# Appendix: Divergence of the second-order multipole induction series

## 1. Premises and conventions

Atomic units are used, so that $\hbar$, the electron mass, the elementary charge and $4\pi\varepsilon_0$ equal 1. The results below hold under three premises.

1. The polarizable system is one nonrelativistic particle of unit mass and charge $-1$, bound to a fixed centre at the origin by a central potential $U(r)$. The Hamiltonian $H_0=-\tfrac12\nabla^2+U$ has a real, normalized, spherical ground state $\psi_0$ of energy $E_0$, separated from the rest of the spectrum by a gap $\Delta$.
2. A point charge $Q$ is fixed at $\mathbf R$, which defines the polar axis. It adds the perturbation $-QV$, with $V=1/|\mathbf r-\mathbf R|$. Its interaction with the centre is a constant and does not enter the second order.
3. The induction energy $E_{\rm ind}$ is the term of order $Q^2$ in Rayleigh–Schrödinger perturbation theory.

Two binding potentials are treated side by side: the hydrogenic atom of nuclear charge $Z$, and the quantum Drude oscillator of frequency $\omega$. For the oscillator, $\sigma^2=1/(2\omega)$ is the ground-state variance of each Cartesian coordinate. Angular brackets denote averages over $\psi_0^2$.

| | Hydrogenic atom | Drude oscillator |
|---|---|---|
| $U(r)$ | $-Z/r$ | $\omega^2r^2/2$ |
| $\psi_0$, up to normalization | $e^{-Zr}$ | $e^{-r^2/4\sigma^2}$ |
| Gap $\Delta$ | $3Z^2/8$ | $\omega$ |
| Moments | $\langle r^j\rangle=(j+2)!/[2(2Z)^j]$ | $\langle r^{2j}\rangle=(2j+1)!!\,\sigma^{2j}$ |
| Reduced distance $\Lambda$ | $ZR$ | $R^2/(2\sigma^2)$ |
| Decay index $\gamma$ | $2$ | $1$ |

The last two rows are chosen so that $\psi_0(R)^2/\psi_0(0)^2=e^{-\gamma\Lambda}$ in both models.

Let $G$ be the reduced resolvent, which equals $(H_0-E_0)^{-1}$ on the states orthogonal to $\psi_0$ and annihilates $\psi_0$. For real functions $A$ and $A'$ define the symmetric bilinear form $[A,A']=\langle A\psi_0|G|A'\psi_0\rangle$. The non-expanded induction energy is then

$$E_{\rm ind}=-Q^2\varepsilon,\qquad \varepsilon=[V,V]. \tag{1}$$

The spectrum of $G$ lies between $0$ and $1/\Delta$, so

$$0\le[A,A]\le\langle A^2\rangle/\Delta . \tag{2}$$

We also use Hardy's inequality. For any square-integrable $\phi$ with square-integrable gradient, and any point $\mathbf R$,

$$\int\frac{\phi^2}{|\mathbf r-\mathbf R|^2}\,d^3r\le4\int|\nabla\phi|^2\,d^3r . \tag{3}$$

With $\phi=\psi_0$, Eqs. (2) and (3) show that $\varepsilon$ is finite and has an upper bound independent of $R$.

## 2. Partial waves and the multipole series

Let $r_<$ and $r_>$ be the smaller and the larger of $r$ and $R$. The Laplace expansion in Legendre polynomials $P_l=P_l(\cos\theta)$ is

$$V=\sum_{l=0}^\infty v_l(r)P_l,\qquad v_l=\frac{r_<^{\,l}}{r_>^{\,l+1}} .$$

Since $H_0$ is rotationally invariant, $G$ does not couple different $l$. Hence

$$\varepsilon=\sum_{l=0}^\infty\varepsilon_l,\qquad\varepsilon_l=[v_lP_l,v_lP_l]\ge0, \tag{4}$$

and this series converges because $V\psi_0$ is square-integrable.

The multipole expansion replaces $v_l$, for all $r$, by its inner form $w_l=r^l/R^{l+1}$. The function $w_0$ is constant, so its contribution vanishes: $t_0=0$. For $l\ge1$, $\varepsilon_l$ is replaced by

$$t_l=[w_lP_l,w_lP_l]=\frac{\alpha_l}{2R^{2l+2}},\qquad\alpha_l=2\,[r^lP_l,r^lP_l]. \tag{5}$$

Equation (5) fixes the convention for the static $2^l$-pole polarizability $\alpha_l$. The multipole induction series is $-Q^2\sum_l t_l$, and we write its partial sums, without the factor $-Q^2$, as

$$S_L=\sum_{l=1}^Lt_l,\qquad S_0=0 .$$

## 3. The polarizabilities

For a function $f$, the Schrödinger equation for $\psi_0$ gives

$$(H_0-E_0)f\psi_0=\psi_0\left(-\tfrac12\nabla^2f-\frac{\psi_0'}{\psi_0}\,\frac{\partial f}{\partial r}\right), \tag{6}$$

where the prime denotes $d/dr$. For $l\ge1$, suppose that $f=F_l(r)P_l$ makes the bracket equal to $r^lP_l$, with $F_l$ a polynomial that vanishes at least as $r^l$ at the origin. Then $f\psi_0$ is regular, normalizable and orthogonal to $\psi_0$, so it equals $G\,r^lP_l\psi_0$. The angular mean of $P_l^2$ is $1/(2l+1)$, and therefore

$$\alpha_l=\frac{2\,\langle r^lF_l\rangle}{2l+1}. \tag{7}$$

**Hydrogenic atom.** Here $\psi_0'/\psi_0=-Z$. We have $\nabla^2(r^lP_l)=0$ and $\nabla^2(r^{l+1}P_l)=2(l+1)r^{l-1}P_l$. The bracket in Eq. (6) thus turns $r^{l+1}$ into $(l+1)(Zr^l-r^{l-1})$, and $r^l$ into $Zl\,r^{l-1}$. The powers $r^{l-1}$ cancel in the combination

$$F_l=\frac{r^{l+1}}{Z(l+1)}+\frac{r^l}{Z^2l}. \tag{8}$$

Inserting the moments into Eq. (7) gives

$$\alpha_l=\frac{(2l+2)!}{(2l+1)\,2^{2l}Z^{2l+2}}\left(\frac{2l+3}{2(l+1)}+\frac1l\right).$$

The sum in parentheses equals $(2l+1)(l+2)/[2l(l+1)]$, so that

$$\alpha_l=\frac{(2l+1)!\,(l+2)}{l\,2^{2l}Z^{2l+2}},\qquad t_l=\frac{(2l+1)!\,(l+2)}{2l\,\Lambda^2(2\Lambda)^{2l}}. \tag{9}$$

**Drude oscillator.** Here $\psi_0'/\psi_0=-\omega r$. The bracket in Eq. (6) multiplies the harmonic function $r^lP_l$ by $l\omega$, so $F_l=r^l/(l\omega)$. Equation (7) and $\omega\sigma^2=\tfrac12$ give

$$\alpha_l=\frac{2\,(2l-1)!!\,\sigma^{2l}}{l\,\omega},\qquad t_l=\frac{(2l-1)!!}{l\,\Lambda\,(2\Lambda)^l}. \tag{10}$$

## 4. Divergence and the smallest term

From Eqs. (9) and (10), the ratio $q_l=t_{l+1}/t_l$ of successive terms is

$$q_l=\frac{l(l+3)(2l+3)}{2(l+2)\Lambda^2}\quad\text{(hydrogenic)},\qquad q_l=\frac{l(2l+1)}{2(l+1)\Lambda}\quad\text{(Drude)}. \tag{11}$$

Both ratios increase monotonically with $l$. Clearing denominators verifies the bounds

$$l^2<\Lambda^2q_l<\left(l+\tfrac32\right)^2\quad\text{(hydrogenic)},\qquad l-\tfrac12<\Lambda q_l<l\quad\text{(Drude)}.$$

The ratio thus grows as $(l/ZR)^2$ for the atom and as $2l\sigma^2/R^2$ for the oscillator. At any fixed $R$ it tends to infinity, and so do the terms. **The multipole induction series diverges for every finite $R$.**

The divergence comes from the replacement of $v_l$ by $w_l$, since the series (4) converges. The radial integrand $r^{2l+2}\psi_0^2$ of the moment $\langle r^{2l}\rangle$ peaks at $r=(l+1)/Z$ for the atom and at $r=\sigma\sqrt{2l+2}$ for the oscillator. In both models the peak lies beyond $R$ once $l+1>\Lambda$. In that region $w_l$ grows with $r$, whereas $v_l$ decays.

The terms decrease while $q_l<1$ and increase once $q_l>1$. The smallest term therefore has the index $l_*$ at which $q_l$ first reaches or exceeds 1, and the bounds on $q_l$ give

$$|l_*-\Lambda|<\tfrac32 . \tag{12}$$

Its size follows from Stirling's formula in the forms $(2l)!\simeq2\sqrt{\pi l}\,(2l/e)^{2l}$ and $(2l-1)!!\simeq\sqrt2\,(2l/e)^l$. Here $\simeq$ means that the ratio of the two sides tends to 1. For $l=\Lambda+O(1)$ we have $(l/e\Lambda)^l\simeq e^{-\Lambda}$, so as $\Lambda\to\infty$

$$t_{l_*}\simeq2\sqrt{\frac\pi\Lambda}\;e^{-2\Lambda}\quad\text{(hydrogenic)},\qquad t_{l_*}\simeq\frac{\sqrt2}{\Lambda^2}\,e^{-\Lambda}\quad\text{(Drude)}. \tag{13}$$

## 5. A bound on the remainder

Let the series be stopped just before the term of order $n\ge1$. By Eq. (4), the remainder is

$$\varepsilon-S_{n-1}=\sum_{l=0}^{n-1}(\varepsilon_l-t_l)+\sum_{l=n}^\infty\varepsilon_l . \tag{14}$$

The first sum is the error made in the retained partial waves. The second consists of the omitted ones.

**Retained waves.** Put $u_l=w_l-v_l$. This function vanishes for $r<R$ and obeys $0\le u_l\le w_l$ for $r>R$. By bilinearity,

$$\varepsilon_l-t_l=-2\,[u_lP_l,w_lP_l]+[u_lP_l,u_lP_l].$$

By Section 3, the first form equals $\langle u_lF_l\rangle/[(2l+1)R^{l+1}]$. This includes $l=0$ if we set $F_0=0$. The second form is bounded by Eq. (2). With $\Theta$ the unit step function, and $F_l\ge0$,

$$|\varepsilon_l-t_l|\le\frac{\left\langle\Theta(r-R)\,r^l\left(2F_l+r^l/\Delta\right)\right\rangle}{(2l+1)R^{2l+2}} .$$

Among the orders $l\ge1$, the quotient $F_l/r^l$ is largest at $l=1$. Hence $2F_l+r^l/\Delta\le r^lB(r)$ for all $l$, where

$$B=\frac rZ+\frac{14}{3Z^2}\quad\text{(hydrogenic)},\qquad B=\frac3\omega\quad\text{(Drude)}.$$

For $r>R$ and $l<n$ we have $(r/R)^{2l}\le(r/R)^{2n}$. After this replacement, dropping the step function and the factor $1/(2l+1)$ cannot decrease the bound. Each of the $n$ terms then has the same bound, and

$$\sum_{l=0}^{n-1}|\varepsilon_l-t_l|\le\frac{n\,\langle r^{2n}B\rangle}{R^{2n+2}}. \tag{15}$$

**Omitted waves.** Equation (2) gives $\varepsilon_l\le\langle v_l^2\rangle/[(2l+1)\Delta]$. Write $l=n+j$. Since $r_</r_>\le r/R$ on both sides of $r=R$,

$$v_{n+j}=(r_</r_>)^n\,v_j\le(r/R)^n\,v_j .$$

Furthermore $1/(2l+1)\le1/(2j+1)$, and by the orthogonality of the Legendre polynomials $\sum_jv_j^2/(2j+1)$ is the angular mean of $V^2$. Summing over $j$ and applying Eq. (3) to $\phi=r^n\psi_0$, we obtain

$$\sum_{l=n}^\infty\varepsilon_l\le\frac{\langle r^{2n}V^2\rangle}{\Delta R^{2n}}\le\frac{4K_n}{\Delta R^{2n}},\qquad K_n=\left\langle r^{2n}\left(\frac nr+\frac{\psi_0'}{\psi_0}\right)^2\right\rangle . \tag{16}$$

**Evaluation.** Expanding the square in $K_n$ and inserting the moments gives, for the atom,

$$K_n=\frac{Z^2\langle r^{2n}\rangle}{2n+1},\qquad\langle r^{2n}B\rangle=\left(n+\frac{37}6\right)\frac{\langle r^{2n}\rangle}{Z^2},\qquad\frac{\langle r^{2n}\rangle}{R^{2n+2}}=\frac{2n(n+1)}{n+2}\,Z^2t_n<2nZ^2t_n .$$

For the oscillator,

$$K_n=\frac{(4n+3)\langle r^{2n}\rangle}{4(2n+1)\sigma^2},\qquad\frac{\langle r^{2n}\rangle}{R^{2n+2}}=n(2n+1)\,\omega\,t_n .$$

We add Eqs. (15) and (16), and for the atom round $37/6$ up to 7 and $32/3$ up to 11. The remainder is then bounded by a polynomial multiple of the first omitted term:

$$|\varepsilon-S_{n-1}|\le C_n\,t_n,\qquad C_n=\begin{cases}2n^2(n+7)+11\Lambda^2&\text{(hydrogenic)},\\ 3n^2(2n+1)+2n(4n+3)\Lambda&\text{(Drude)}.\end{cases} \tag{17}$$

This holds for every $R>0$ and every $n\ge1$.

## 6. Asymptotic character and best truncation

**Fixed order.** At fixed $n$, $C_n=O(R^2)$ in both models as $R\to\infty$. Take two more terms out of the remainder:

$$\varepsilon-S_{n-1}=t_n+t_{n+1}+(\varepsilon-S_{n+1}).$$

The term $t_{n+1}$ is proportional to $R^{-2n-4}$. By Eq. (17), the last bracket is $O(R^2t_{n+2})$, which is of the same order. Since $t_n\propto R^{-2n-2}$,

$$\varepsilon-S_{n-1}=t_n\left[1+O(R^{-2})\right]. \tag{18}$$

The divergent multipole series is therefore the asymptotic expansion, in Poincaré's sense, of the non-expanded induction energy.

**Truncation at the smallest term.** Now let $n=l_*$, which grows with $R$. Equations (12) and (17) give $C_{l_*}=O(\Lambda^3)$, and Eq. (13) then yields

$$|\varepsilon-S_{l_*-1}|=\begin{cases}O\!\left((ZR)^{5/2}\,e^{-2ZR}\right)&\text{(hydrogenic)},\\ O\!\left((R/\sigma)^2\,e^{-R^2/2\sigma^2}\right)&\text{(Drude)}.\end{cases} \tag{19}$$

In both models the error is at most a power of $R$ times the ground-state density at the position of the charge.

**Other truncations.** Let $n=c\Lambda+O(1)$ with fixed $c>0$. Stirling's formula gives

$$\ln t_n=-\gamma\Lambda\,c\,(1-\ln c)+O(\ln\Lambda),$$

and the same expression holds for $\ln t_{n-1}$. The function $c(1-\ln c)$ has derivative $-\ln c$, so it has a strict maximum, equal to 1, at $c=1$. By the triangle inequality,

$$|\varepsilon-S_{n-1}|\ge|S_{n-1}-S_{l_*-1}|-|\varepsilon-S_{l_*-1}| .$$

For $c\ne1$ and large $\Lambda$, the difference of partial sums is a sum of positive terms that contains $t_n$ if $c<1$ and $t_{n-1}$ if $c>1$. It therefore exceeds the bound (19) by a factor that grows exponentially with $\Lambda$, and so does the error. To leading order in $\Lambda$, the best truncation is thus at $l=ZR$ for the atom and at $l=R^2/(2\sigma^2)$ for the oscillator.

## 7. The non-expanded energy of the Drude oscillator

To evaluate the remainder itself we need $\varepsilon$ independently of the series. Introduce $\mathbf x=\mathbf r/\sigma$ and $\mathbf X=\mathbf R/\sigma$, so that $\Lambda=X^2/2$, and put $W=\sigma V=1/|\mathbf x-\mathbf X|$. Averages now carry the weight $g(x)=(2\pi)^{-3/2}e^{-x^2/2}$. The operator in the bracket of Eq. (6) becomes $\omega\mathcal L$, where

$$\mathcal L=-\nabla^2+\mathbf x\cdot\nabla$$

acts on $\mathbf x$ and is symmetric with respect to $g$. Since $1/(\omega\sigma^2)=2$,

$$\varepsilon=2\langle Wf\rangle,\qquad\mathcal Lf=W-\langle W\rangle,\qquad\langle f\rangle=0 .$$

The source is locally square-integrable in three dimensions, so $f$ is continuous by elliptic regularity.

**A differential equation in the distance.** The function $W$ is homogeneous of degree $-1$ in $\mathbf x$ and $\mathbf X$ together, and $\nabla^2W=-4\pi\delta(\mathbf x-\mathbf X)$. Euler's theorem then gives, in the sense of distributions,

$$\frac{\partial(XW)}{\partial X}=-\mathbf x\cdot\nabla W=4\pi\delta(\mathbf x-\mathbf X)-\mathcal LW .$$

The quantity $X^2\varepsilon$ is a symmetric quadratic form in $XW$, so its derivative is $4X\langle f\,\partial(XW)/\partial X\rangle$. By the symmetry of $\mathcal L$, $\langle f\mathcal LW\rangle=\langle W^2\rangle-\langle W\rangle^2$. With $d\Lambda=X\,dX$ it follows that

$$\frac{d(\Lambda\varepsilon)}{d\Lambda}=2\left[4\pi g(X)f(\mathbf X)+\langle W\rangle^2-\langle W^2\rangle\right]. \tag{20}$$

**The two averages.** A unit Gaussian charge with standard deviation $s$ in each coordinate produces the potential $\operatorname{erf}(d/\sqrt2s)/d$ at distance $d$ from its centre. Hence $\langle W\rangle=\operatorname{erf}(\sqrt\Lambda)/X$.

For the second average write $W^2=\tfrac12\int_0^\infty e^{-a|\mathbf x-\mathbf X|^2/2}\,da$. The Gaussian average of the integrand is $(1+a)^{-3/2}e^{-a\Lambda/(1+a)}$, and the substitution $k=(1+a)^{-1/2}$ gives

$$\langle W^2\rangle=\int_0^1e^{-(1-k^2)\Lambda}\,dk .$$

**The response at the charge.** The solution for $f$ is $\int_0^\infty(e^{-\tau\mathcal L}W-\langle W\rangle)\,d\tau$. By Mehler's formula, $e^{-\tau\mathcal L}W$ at $\mathbf x$ is the average of $W$ over a Gaussian of centre $\rho\mathbf x$ and variance $1-\rho^2$, with $\rho=e^{-\tau}$. At $\mathbf x=\mathbf X$ this centre lies at distance $(1-\rho)X$ from the charge, so

$$f(\mathbf X)=\frac1X\int_0^1\left[\frac{\operatorname{erf}(k\sqrt\Lambda)}{1-\rho}-\operatorname{erf}\sqrt\Lambda\right]\frac{d\rho}\rho,\qquad k=\sqrt{\frac{1-\rho}{1+\rho}} .$$

Integrate by parts, using the antiderivatives $\ln[\rho/(1-\rho)]$ and $\ln\rho$ for the two terms. The boundary terms cancel at $\rho=0$ and vanish at $\rho=1$. Changing to the variable $k$, for which $\rho/(1-\rho)=(1-k^2)/(2k^2)$, gives

$$f(\mathbf X)=\sqrt{\frac2\pi}\int_0^1h(k)\,e^{-k^2\Lambda}\,dk,\qquad h(k)=\ln\frac{1-k^2}{2k^2}.$$

**Integration.** Insert these results and $4\pi g(X)=\sqrt{2/\pi}\,e^{-\Lambda}$ into Eq. (20). Because $\varepsilon$ is bounded, $\Lambda\varepsilon$ vanishes at $\Lambda=0$, and we integrate from there. In the term $\langle W\rangle^2$ the integration variable is written as $k^2\Lambda$. The result is

$$\varepsilon=\frac2\Lambda\int_0^1\left[\frac2\pi\,h(k)\,\frac{1-e^{-(1+k^2)\Lambda}}{1+k^2}+\frac{\operatorname{erf}^2(k\sqrt\Lambda)}k-\frac{1-e^{-(1-k^2)\Lambda}}{1-k^2}\right]dk . \tag{21}$$

## 8. Numerical illustration

Take a model Drude oscillator with an assumed frequency $\omega$ = 0.5 atomic units, and place a charge $Q$ = 1 at $R$ = 5 bohr. Then $\sigma$ = 1 bohr, $\alpha_1$ = 4 atomic units and $\Lambda$ = 12.5. Quadrature of Eq. (21) gives $\varepsilon$ = 0.00342537 atomic units, so the induction energy of the model is −93.21 meV. The terms and partial sums follow from Eq. (10) and are listed in atomic units.

| $L$ | $t_L$ | $S_L$ | $S_L-\varepsilon$ |
|---|---|---|---|
| 1 | 0.00320 | 0.00320000 | −2.3 × 10⁻⁴ |
| 2 | 1.92 × 10⁻⁴ | 0.00339200 | −3.3 × 10⁻⁵ |
| 4 | 5.38 × 10⁻⁶ | 0.00342298 | −2.4 × 10⁻⁶ |
| 7 | 2.53 × 10⁻⁷ | 0.00342535 | −2.2 × 10⁻⁸ |
| 8 | 1.33 × 10⁻⁷ | 0.00342548 | 1.1 × 10⁻⁷ |
| 12 | 3.54 × 10⁻⁸ | 0.00342569 | 3.2 × 10⁻⁷ |
| 20 | 1.41 × 10⁻⁷ | 0.00342619 | 8.2 × 10⁻⁷ |
| 30 | 8.98 × 10⁻⁵ | 0.00359025 | 1.6 × 10⁻⁴ |
| 40 | 1.93 | 2.87828 | 2.9 |

The smallest term has the index $l_*$ = 13, in agreement with Eq. (12). Its value is 3.26 × 10⁻⁸, and the large-$\Lambda$ form (13) gives 3.37 × 10⁻⁸.

Stopping just before this term leaves a relative error of 9.5 × 10⁻⁵. The absolute error is 9.9 times the smallest term, within the factor $C_{l_*}$ = 3.2 × 10⁴ allowed by Eq. (17). The smallest term is therefore not by itself an upper bound on the error.

Because the partial sums increase without limit, they pass $\varepsilon$ once. Here they do so between $L=7$ and $L=8$, where the error is smaller than at $L=l_*-1$. The rule of Section 6 fixes the best order to leading order in $\Lambda$, and at this finite distance the crossing lies below $l_*$. Beyond the crossing every further term increases the error, and at $L=40$ the multipole sum is 840 times the non-expanded induction energy.

The plot below shows the error $|S_L-\varepsilon|$ against $L$ for this oscillator at $\Lambda$ = 12.5, together with the terms $t_L$ and the bound $C_{L+1}t_{L+1}$ of Eq. (17), both drawn as smooth curves through their values at integer $L$. The error dips sharply at the crossing, rises only slowly near $l_*$, where the terms are smallest, and then grows rapidly with them. It stays well below the bound throughout.

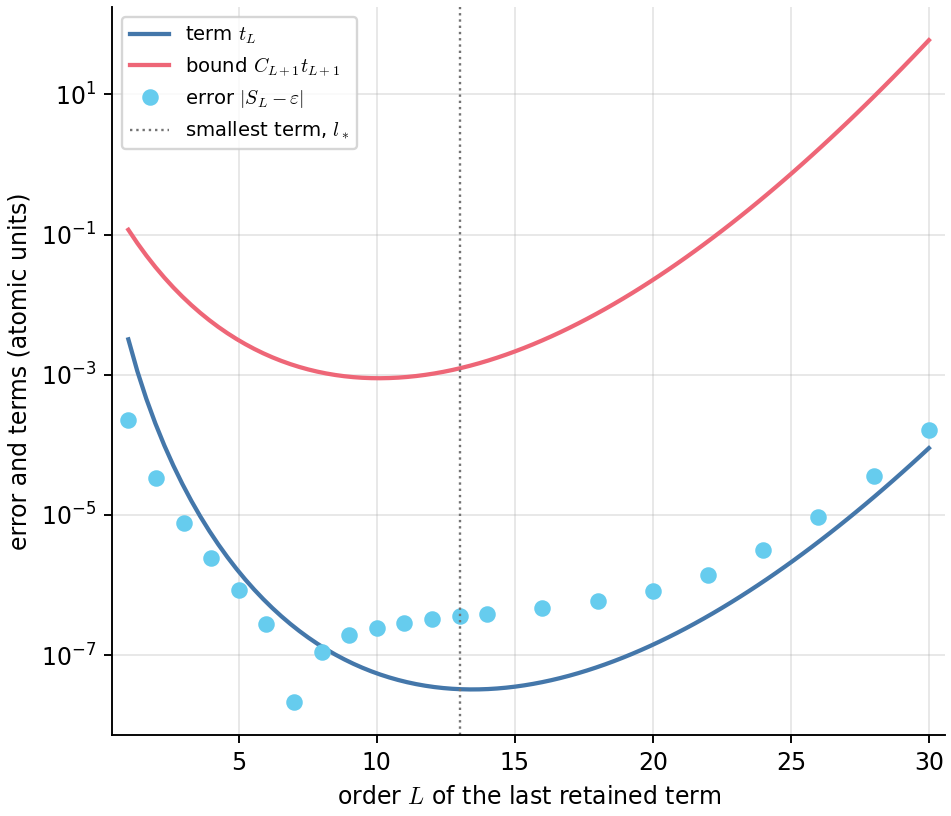

